\textbf{Student:} A Hull-cell panel is one piece of metal, so it has one potential. How can the composition of a Cu--Sn deposit vary along it at all?

\textbf{Lecturer:} The metal has one potential $\phi_{\mathrm m}$, but the solution does not. Current crosses different lengths of resistive electrolyte to reach different points, so the solution potential $\phi_{\mathrm s}$ just outside the double layer varies along the panel. The reactions at a point respond to the local difference
\begin{equation}
E=\phi_{\mathrm m}-\phi_{\mathrm s},\qquad u=-\frac{FE}{RT}.
\label{eq:drive}
\end{equation}
A larger $u$ means a stronger cathodic drive. Call the two metals A and B, and count cathodic current densities as positive. The premises are these:
\begin{itemize}
\item Each metal deposits with a Tafel partial current, and its reverse reaction is neglected.
\item Temperature, surface concentrations and rate constants are the same at every point of the panel, and the rate constants do not depend on the deposit's composition.
\item There is no side reaction, and every reduced atom enters the deposit.
\end{itemize}
Then
\begin{equation}
i_{\mathrm A}=g_{\mathrm A}e^{\alpha_{\mathrm A}u},\qquad
i_{\mathrm B}=g_{\mathrm B}e^{\alpha_{\mathrm B}u},\qquad
i=i_{\mathrm A}+i_{\mathrm B},
\label{eq:tafel}
\end{equation}
with positive constants $g_j$ and $\alpha_j$. The $g_j$ contain the rate constants and surface concentrations.

\textbf{Student:} Copper and tin may take different numbers of electrons. Shouldn't those numbers multiply the exponents?

\textbf{Lecturer:} Not with this convention. Here $\alpha_j$ is the whole coefficient of $u$ in the exponent, that is, $\alpha_j=d\ln i_j/du$. The electron number $n_j$ enters when charge is converted to atoms. By Faraday's law the molar deposition rate of metal $j$ per unit area is $i_j/(n_jF)$, so the mole fraction of A in the metal being deposited is
\begin{equation}
x_{\mathrm A}=\frac{i_{\mathrm A}/n_{\mathrm A}}{i_{\mathrm A}/n_{\mathrm A}+i_{\mathrm B}/n_{\mathrm B}},\qquad x_{\mathrm B}=1-x_{\mathrm A}.
\label{eq:x}
\end{equation}
The charge fractions are a separate pair of numbers:
\begin{equation}
y_{\mathrm A}=\frac{i_{\mathrm A}}{i},\qquad y_{\mathrm B}=\frac{i_{\mathrm B}}{i}=1-y_{\mathrm A}.
\label{eq:y}
\end{equation}

\textbf{Student:} I want composition against current density, and you have given me both against $u$. What entitles me to eliminate $u$?

\textbf{Lecturer:} We need $i$ to determine $u$ uniquely. Differentiate the total current in \eqref{eq:tafel}:
\begin{equation}
\frac{di}{du}=\alpha_{\mathrm A}i_{\mathrm A}+\alpha_{\mathrm B}i_{\mathrm B}.
\label{eq:di}
\end{equation}
Both terms are positive, so $i$ increases strictly with $u$, and each attainable $i$ belongs to a single $u$. Since the constants are the same all over the panel, two points with equal local current density deposit the same composition. Position matters through $i$ alone.

Now divide \eqref{eq:di} by $i$ and use \eqref{eq:y}:
\begin{equation}
\frac{d\ln i}{du}=y_{\mathrm A}\alpha_{\mathrm A}+y_{\mathrm B}\alpha_{\mathrm B}.
\label{eq:dlni}
\end{equation}
Here $\ln i$ stands for the logarithm of $i$ divided by a fixed reference current density, which drops out on differentiation.

\textbf{Student:} So the total current has an effective Tafel coefficient, the average of the two. But why weight by charge? I am asking about atoms.

\textbf{Lecturer:} This step is about the current, and a current adds up charges. The atoms come in through the numerator. Take the ratio of the mole fractions from \eqref{eq:x}:
\begin{equation}
\frac{x_{\mathrm A}}{1-x_{\mathrm A}}
=\frac{n_{\mathrm B}i_{\mathrm A}}{n_{\mathrm A}i_{\mathrm B}}
=\frac{n_{\mathrm B}g_{\mathrm A}}{n_{\mathrm A}g_{\mathrm B}}\,e^{(\alpha_{\mathrm A}-\alpha_{\mathrm B})u}.
\label{eq:odds}
\end{equation}
The prefactor is constant, so the logarithm of this ratio has slope $\alpha_{\mathrm A}-\alpha_{\mathrm B}$ in $u$. Differentiating the left side gives
\begin{equation}
\frac{d}{du}\ln\frac{x_{\mathrm A}}{1-x_{\mathrm A}}
=\left(\frac{1}{x_{\mathrm A}}+\frac{1}{1-x_{\mathrm A}}\right)\frac{dx_{\mathrm A}}{du}
=\frac{1}{x_{\mathrm A}(1-x_{\mathrm A})}\frac{dx_{\mathrm A}}{du}.
\end{equation}
Equating the two slopes,
\begin{equation}
\frac{dx_{\mathrm A}}{du}=x_{\mathrm A}(1-x_{\mathrm A})(\alpha_{\mathrm A}-\alpha_{\mathrm B}).
\label{eq:dx}
\end{equation}
The right side of \eqref{eq:dlni} is positive, so we may divide \eqref{eq:dx} by it:
\begin{equation}
\boxed{\;\frac{dx_{\mathrm A}}{d\ln i}
=\frac{x_{\mathrm A}(1-x_{\mathrm A})(\alpha_{\mathrm A}-\alpha_{\mathrm B})}
{y_{\mathrm A}\alpha_{\mathrm A}+y_{\mathrm B}\alpha_{\mathrm B}}\;}
\label{eq:result}
\end{equation}

\textbf{Student:} An analysis of the deposit gives me $x_{\mathrm A}$, not $y_{\mathrm A}$. Am I stuck?

\textbf{Lecturer:} No. Depositing $x_{\mathrm A}$ moles of A and $x_{\mathrm B}$ moles of B takes charges in the ratio $n_{\mathrm A}x_{\mathrm A}:n_{\mathrm B}x_{\mathrm B}$. Hence
\begin{equation}
y_{\mathrm A}=\frac{n_{\mathrm A}x_{\mathrm A}}{n_{\mathrm A}x_{\mathrm A}+n_{\mathrm B}(1-x_{\mathrm A})}.
\label{eq:convert}
\end{equation}
If $n_{\mathrm A}=n_{\mathrm B}$, this reduces to $y_{\mathrm A}=x_{\mathrm A}$. Otherwise the two differ for every true alloy, $0<x_{\mathrm A}<1$.

\textbf{Student:} Then does the metal that takes more electrons gain ground as the current rises?

\textbf{Lecturer:} The electron numbers do not decide that. In \eqref{eq:result} the denominator and $x_{\mathrm A}(1-x_{\mathrm A})$ are positive, so the sign is that of $\alpha_{\mathrm A}-\alpha_{\mathrm B}$. The metal with the larger coefficient is enriched where the local current density is higher. With equal coefficients the composition is uniform along the panel, however uneven the current.

\textbf{Student:} Could I turn this around and get both coefficients from a composition profile?

\textbf{Lecturer:} You could get their ratio, but not both values. Multiply both coefficients by a positive factor $\lambda$: numerator and denominator of \eqref{eq:result} each gain a factor $\lambda$, and the slope is unchanged at every composition.

\textbf{Student:} The result is a derivative, but two points on a panel differ by a finite amount. What do I do then?

\textbf{Lecturer:} Return to \eqref{eq:tafel}. Let subscript 0 mark a reference point and let $w=u-u_0$. Dividing the total current by its reference value gives
\begin{equation}
\frac{i}{i_0}=y_{\mathrm A,0}\,e^{\alpha_{\mathrm A}w}+y_{\mathrm B,0}\,e^{\alpha_{\mathrm B}w},
\label{eq:finite}
\end{equation}
and \eqref{eq:odds} gives
\begin{equation}
\frac{x_{\mathrm A}}{1-x_{\mathrm A}}=\frac{x_{\mathrm A,0}}{1-x_{\mathrm A,0}}\,e^{(\alpha_{\mathrm A}-\alpha_{\mathrm B})w}.
\label{eq:finitex}
\end{equation}
Solve \eqref{eq:finite} for $w$, then insert it in \eqref{eq:finitex}. No small-step approximation is involved.

\textbf{Student:} Let me see it with numbers, for tin as A and copper as B.

\textbf{Lecturer:} Take a model Cu--Sn bath with assumed electron numbers $n_{\mathrm{Sn}}=4$ and $n_{\mathrm{Cu}}=1$, and assumed coefficients $\alpha_{\mathrm{Sn}}=0.8$ and $\alpha_{\mathrm{Cu}}=0.5$. At the reference point let the local current density be 100 A/m$^2$ and the tin mole fraction 0.1. From \eqref{eq:convert}, the charge fraction of tin is
\begin{equation}
y_{\mathrm{Sn}}=\frac{4\times 0.1}{4\times 0.1+1\times(1-0.1)}=0.3077.
\end{equation}
The denominator of \eqref{eq:result} is therefore 0.5923, and
\begin{equation}
\frac{dx_{\mathrm{Sn}}}{d\ln i}=\frac{0.1\times(1-0.1)\times(0.8-0.5)}{0.5923}=0.04558.
\end{equation}

\textbf{Student:} And if I had carelessly put mole fractions in the denominator?

\textbf{Lecturer:} You would have found 0.05094, which overstates the slope. Tin carries a larger share of the charge than of the atoms here, and it has the larger coefficient, so the correct denominator is larger.

Now move to a point where the local current density is 120 A/m$^2$. The slope at the reference point predicts
\begin{equation}
x_{\mathrm{Sn}}\approx 0.1+0.04558\,\ln\frac{120}{100}=0.1083.
\end{equation}
For the finite step, \eqref{eq:finite} gives $w=0.3063$, and \eqref{eq:finitex} then gives $x_{\mathrm{Sn}}=0.1086$.

The straight line drawn with the reference slope follows the finite-step curve closely near the reference point, but falls below it farther away on both sides, and at the lowest current densities it even gives a negative tin fraction. Both show the tin mole fraction against the local current density on a logarithmic scale, with the reference point fixed at 100 A/m$^2$ and $x_{\mathrm{Sn}}=0.1$, and with $n_{\mathrm{Sn}}=4$, $n_{\mathrm{Cu}}=1$, $\alpha_{\mathrm{Sn}}=0.8$ and $\alpha_{\mathrm{Cu}}=0.5$ throughout.

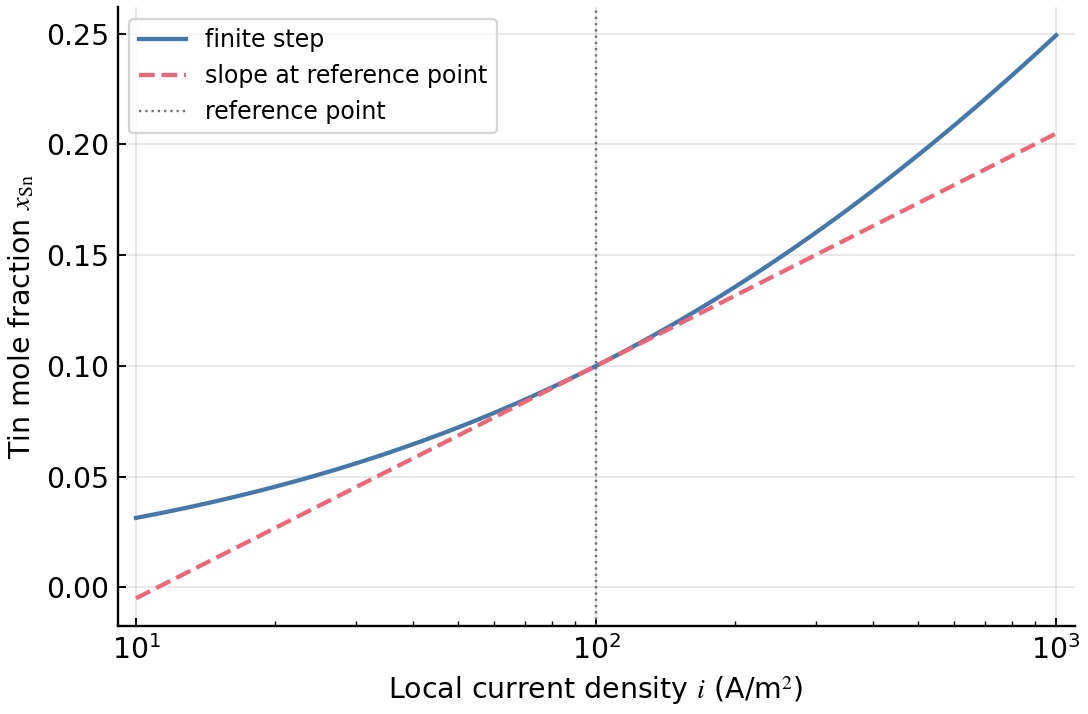

\textbf{Student:} What does that $w$ mean on the panel?

\textbf{Lecturer:} By \eqref{eq:drive}, with $\phi_{\mathrm m}$ common to both points, the solution potential at the second point is higher by $RTw/F$. At 298 K this is 7.87 mV. In this model, that difference raises the tin content from 10.0 to 10.86 atomic percent.